# Boundary diffusion in a film of finite thickness

## Premises and conventions

A film fills $0\le z\le h$. The solute source is at $z=0$ and the back face at $z=h$. The grains are square prisms of side $d$ that run through the film, so every grain boundary is a plane slab normal to the film, of width $\delta$. The lattice concentration is $c$ and the boundary concentration is $c_b$, both in atoms per volume. The diffusivities $D$ (lattice) and $D_b$ (boundary) are constants. The distance from a boundary wall into the grain is $x$.

1. **Local equilibrium.** At a wall $c_b=s\,c(x=0)$ with a constant segregation factor $s$, and $c_b$ is uniform across the width $\delta$.
2. **Source.** The film is empty at $t=0$. For $t>0$ the plane $z=0$ is held at $c=c_0$ and $c_b=c_{b0}=s c_0$.
3. **Regime B.** $s\delta\ll\sqrt{Dt}\ll d$. Accordingly, solute storage in the boundary is dropped from the boundary's balance, and each wall feeds its grain as if the grain were a half-space.
4. **Lateral leakage.** Next to a boundary, lattice diffusion is taken normal to the wall. This premise serves results (1) to (4); it is lifted for result (5).
5. **Fisher closure.** The flux into a wall at time $t$ is that of a half-space whose surface has been held since $t=0$ at its present concentration. This premise serves results (2) and (3).

## Statement

Define the inverse decay length $k$ by

$$k^2=\frac{2}{s\,\delta D_b}\sqrt{\frac{D}{\pi t}}. \tag{1}$$

For an impermeable back face,

$$\frac{c_b(z,t)}{c_{b0}}=\frac{\cosh[k(h-z)]}{\cosh(kh)}, \tag{2}$$

and for a back face that is a perfect sink, $c_b(h)=0$,

$$\frac{c_b(z,t)}{c_{b0}}=\frac{\sinh[k(h-z)]}{\sinh(kh)}. \tag{3}$$

Let $Q(t)$ be the amount taken up by the lattice per unit area of wall, averaged over the depth of a film with an impermeable back face. Without the Fisher closure,

$$1-\frac{\pi}{6}(kh)^2\;\le\;\frac{Q(t)}{c_0\sqrt{4Dt/\pi}}\;\le\;1. \tag{4}$$

For $kh\ll1$ the boundaries of this film are therefore saturated, and the uptake no longer depends on $D_b$ to leading order. If also $\sqrt{Dt}\ll h$, the mean concentration $\bar c$ in the grain lattice is, to leading order,

$$\frac{\bar c}{c_0}=\left(\frac4d+\frac1h\right)\sqrt{\frac{4Dt}{\pi}}. \tag{5}$$

The term $4/d$ is lateral uptake from the four walls. The term $1/h$ is direct entry through the top of the grain, and it is small beside the first when $d\ll4h$. A measurement of $\bar c$ in this limit gives the lattice diffusivity:

$$D=\frac{\pi}{4t}\left[\frac{\bar c/c_0}{4/d+1/h}\right]^2. \tag{6}$$

## Proof

### Step 1: balance in the boundary

Take a piece of boundary of height $dz$ and unit length. The flux along it is $-D_b\,\partial c_b/\partial z$, so inflow less outflow is $\delta D_b\,(\partial^2c_b/\partial z^2)\,dz$. The two adjoining grains remove $2j\,dz$, where $j=-D\,\partial c/\partial x$ at $x=0$. With storage dropped (premise 3) the two amounts are equal:

$$\delta D_b\frac{\partial^2c_b}{\partial z^2}=2j. \tag{7}$$

### Step 2: leakage into the grains

A half-space that is empty at $t=0$, with its surface held at $c_b/s$, has the concentration

$$c=\frac{c_b}{s}\,\operatorname{erfc}\frac{x}{2\sqrt{Dt}}.$$

Its slope at $x=0$ is $-(c_b/s)/\sqrt{\pi Dt}$, so

$$j=\frac{c_b}{s}\sqrt{\frac{D}{\pi t}}. \tag{8}$$

By the Fisher closure this expression holds at every depth with the present $c_b(z,t)$. Inserting it in (7) gives $\partial^2c_b/\partial z^2=k^2c_b$, with $k$ as in (1).

### Step 3: the two back faces

At fixed $t$ the general solution is

$$c_b=A\cosh[k(h-z)]+B\sinh[k(h-z)].$$

Its slope at $z=h$ is $-kB$ and its value there is $A$.

*Impermeable face.* No flux at $z=h$ requires $B=0$. The source condition then gives $A=c_{b0}/\cosh(kh)$, which is (2). The lowest value, at the back face, is $c_{b0}/\cosh(kh)$. It tends to $c_{b0}$ as $kh\to0$, so the whole boundary saturates. Since $k\propto t^{-1/4}$, the film moves towards this limit as time passes.

*Perfect sink.* Zero concentration at $z=h$ requires $A=0$, and the source condition gives $B=c_{b0}/\sinh(kh)$, which is (3). Here the limit $kh\to0$ is the straight line $c_{b0}(1-z/h)$, not saturation. The depth average of (3) is

$$\frac1h\int_0^h\frac{\sinh[k(h-z)]}{\sinh(kh)}\,dz=\frac{\tanh(kh/2)}{kh}\;\to\;\frac12,$$

so by (8) the walls take up solute at half the saturated rate. The flux delivered to the sink is

$$-D_b\left.\frac{\partial c_b}{\partial z}\right|_{h}=\frac{D_bc_{b0}k}{\sinh(kh)}\;\to\;\frac{D_bc_{b0}}{h}.$$

In the same limit, then, the solute that passes through the film carries $D_b$, while the solute retained in its grains does not.

### Step 4: uptake without the closure

The back face is again impermeable. Let $\hat c(x,z,p)=\int_0^\infty e^{-pt}c\,dt$. With an empty film at $t=0$, lateral diffusion gives $p\hat c=D\,\partial^2\hat c/\partial x^2$. The solution that is bounded in the grain is $\hat c=w(z)\,e^{-x\sqrt{p/D}}$, where $w$ is the transform of the wall concentration. The transformed flux is therefore $\hat\jmath=\sqrt{Dp}\,w$. Balance (7) with $c_b=sc$ becomes

$$w''=q^2w,\qquad q^2=\frac{2\sqrt{Dp}}{s\,\delta D_b},\qquad w(0)=\frac{c_0}{p},\qquad w'(h)=0,$$

and as in Step 3

$$w=\frac{c_0}{p}\,\frac{\cosh[q(h-z)]}{\cosh(qh)}.$$

The depth average of this ratio of hyperbolic cosines is $\tanh(qh)/(qh)$. Multiplying by $\sqrt{Dp}$ gives the mean flux, and dividing by $p$ integrates it over time:

$$\hat Q=\frac{c_0\sqrt D}{p^{3/2}}\,\frac{\tanh(qh)}{qh}. \tag{9}$$

Write $q^2h^2=a\sqrt p$ with $a=2h^2\sqrt D/(s\delta D_b)$. The partial-fraction expansion of the hyperbolic tangent is

$$\frac{\tanh y}{y}=\sum_{n=0}^\infty\frac{2}{y^2+\lambda_n^2},\qquad \lambda_n=\left(n+\tfrac12\right)\pi .$$

With $b_n=\lambda_n^2/a$ each term splits as

$$\frac{2}{\lambda_n^2+a\sqrt p}=\frac{2}{\lambda_n^2}-\frac{2}{\lambda_n^2}\,\frac{\sqrt p}{\sqrt p+b_n}.$$

The limit $y\to0$ of the expansion shows that $\sum2/\lambda_n^2=1$. Two inverse transforms are needed:

$$p^{-3/2}\to2\sqrt{\frac t\pi},\qquad \frac{1}{p(\sqrt p+b)}\to\frac{1-e^{b^2t}\operatorname{erfc}(b\sqrt t)}{b}.$$

The second function is non-negative, as shown next, so the series may be inverted term by term. The result is

$$Q=c_0\left\{2\sqrt{\frac{Dt}{\pi}}-\sqrt D\sum_{n=0}^\infty\frac{2a}{\lambda_n^4}\left[1-e^{b_n^2t}\operatorname{erfc}(b_n\sqrt t)\right]\right\}. \tag{10}$$

For $y\ge0$,

$$e^{y^2}\operatorname{erfc}y=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2yv}\,dv,$$

which is positive and at most 1. Each square bracket in (10) thus lies between 0 and 1. The next order of the expansion, $\tanh y/y=1-y^2/3+\dots$, shows that $\sum2/\lambda_n^4=1/3$. The amount subtracted in (10) therefore lies between 0 and $c_0a\sqrt D/3$. From (1), $a=(kh)^2\sqrt{\pi t}$, so

$$\frac{a\sqrt D/3}{2\sqrt{Dt/\pi}}=\frac{\pi}{6}(kh)^2,$$

which proves (4).

### Step 5: a saturated square grain

For $kh\ll1$ set $c=c_0$ on the four walls, in accordance with (4), and on the top face. Let the back face be closed, and let lattice diffusion now act in all three directions. The deficit $\theta=1-c/c_0$ obeys the diffusion equation, starts at 1, vanishes on five faces and has zero normal slope on the sixth. A product of three one-dimensional solutions, one for each direction, meets all these conditions. Averages of the product are products of averages, hence

$$\frac{\bar c}{c_0}=1-(1-m)^2(1-m_z). \tag{11}$$

Here $m$ is the mean of $c/c_0$ in a slab of thickness $d$ filled from both faces, and $m_z$ is the mean in a slab of thickness $h$ filled from one face and closed at the other. Integrating (8) over time at constant wall concentration $c_0$ gives the uptake $c_0\sqrt{4Dt/\pi}$ per unit area of face. For $\sqrt{Dt}\ll d$ and $\sqrt{Dt}\ll h$ the faces act separately, so

$$m=\frac2d\sqrt{\frac{4Dt}{\pi}},\qquad m_z=\frac1h\sqrt{\frac{4Dt}{\pi}}. \tag{12}$$

Expanding (11) gives $2m+m_z$ to first order, which is (5). Solving (5) for $D$ gives (6). The largest lateral correction is $-m^2$; it removes solute that the sum of separate walls counts twice at the grain edges. $\blacksquare$

## Illustration: copper into a nickel film on silica

Consider a model nickel film of thickness 400 nm with square columnar grains of side 200 nm. Its free surface is held at a fixed copper concentration for 3600 s, and the silica below is assumed to be impermeable. The transport parameters are assumed: $\delta=$ 0.5 nm, $s=$ 1, $D=$ 10⁻²⁰ m²/s and $D_b=$ 10⁻¹³ m²/s. The results below belong to this model.

**Regime.** The lattice diffusion length $\sqrt{Dt}$ is 6.00 nm. This is more than ten times $s\delta$ and less than a thirtieth of $d$, in line with premise 3.

**Saturation.** Equation (1) gives a decay length $1/k$ of 5.16 µm, so $kh=$ 0.0776. By (2) the boundary concentration at the silica is 99.70 percent of its value at the free surface. By (4) the lateral uptake falls short of its saturated value by at most 0.32 percent. Raising $D_b$ without limit could add no more than that.

The lateral uptake rate levels off as $D_b$ grows, at the saturated rate for an impermeable back face and at half of it for a perfect sink. Plotted is the depth-averaged rate under the Fisher closure, from (2) and (3) with (8), divided by the saturated rate. Held fixed are $h=$ 400 nm, $t=$ 3600 s, $\delta=$ 0.5 nm, $s=$ 1 and $D=$ 10⁻²⁰ m²/s.

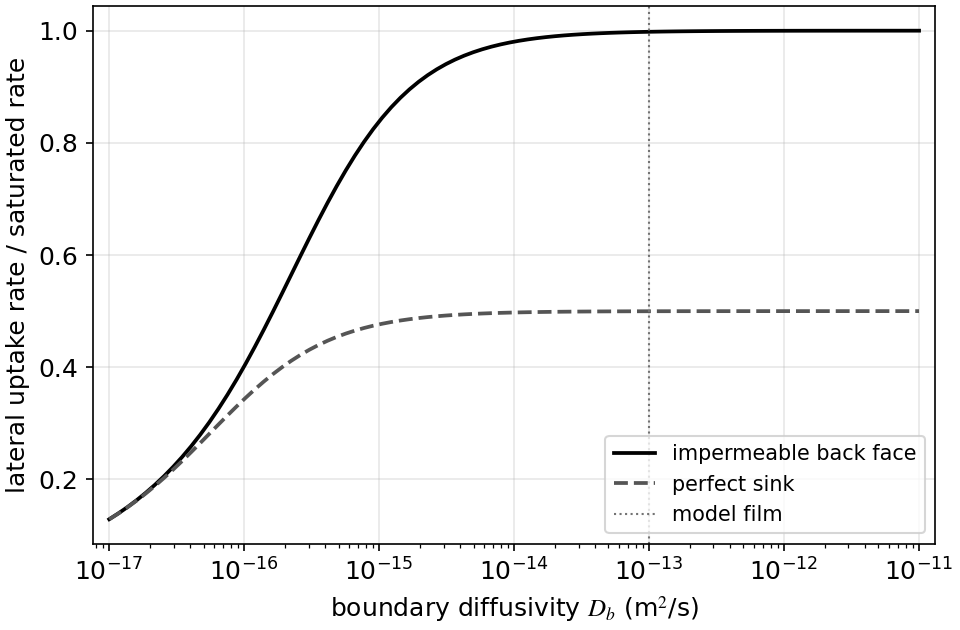

**Uptake.** The mean copper concentration in the grains follows from (5), (11) and (12):

| Contribution | $\bar c/c_0$ |
|---|---|
| Four walls, $(4/d)\sqrt{4Dt/\pi}$ | 0.135 |
| Top face, $(1/h)\sqrt{4Dt/\pi}$ | 0.0169 |
| Sum, equation (5) | 0.152 |
| Product form, equation (11) | 0.146 |

**Reading back the diffusivity.** Treat the product-form value as a measured mean. Equation (6) then returns $D=$ 9.13 × 10⁻²¹ m²/s, below the input because (5) omits the second-order terms. If the top face is ignored and all the copper is ascribed to the walls, the result is 1.16 × 10⁻²⁰ m²/s, above the input. Solving (11) with (12) for $D$ removes both errors. In each case the uptake of the saturated film yields the lattice diffusivity, while $D_b$ enters through the small shortfall bounded by (4).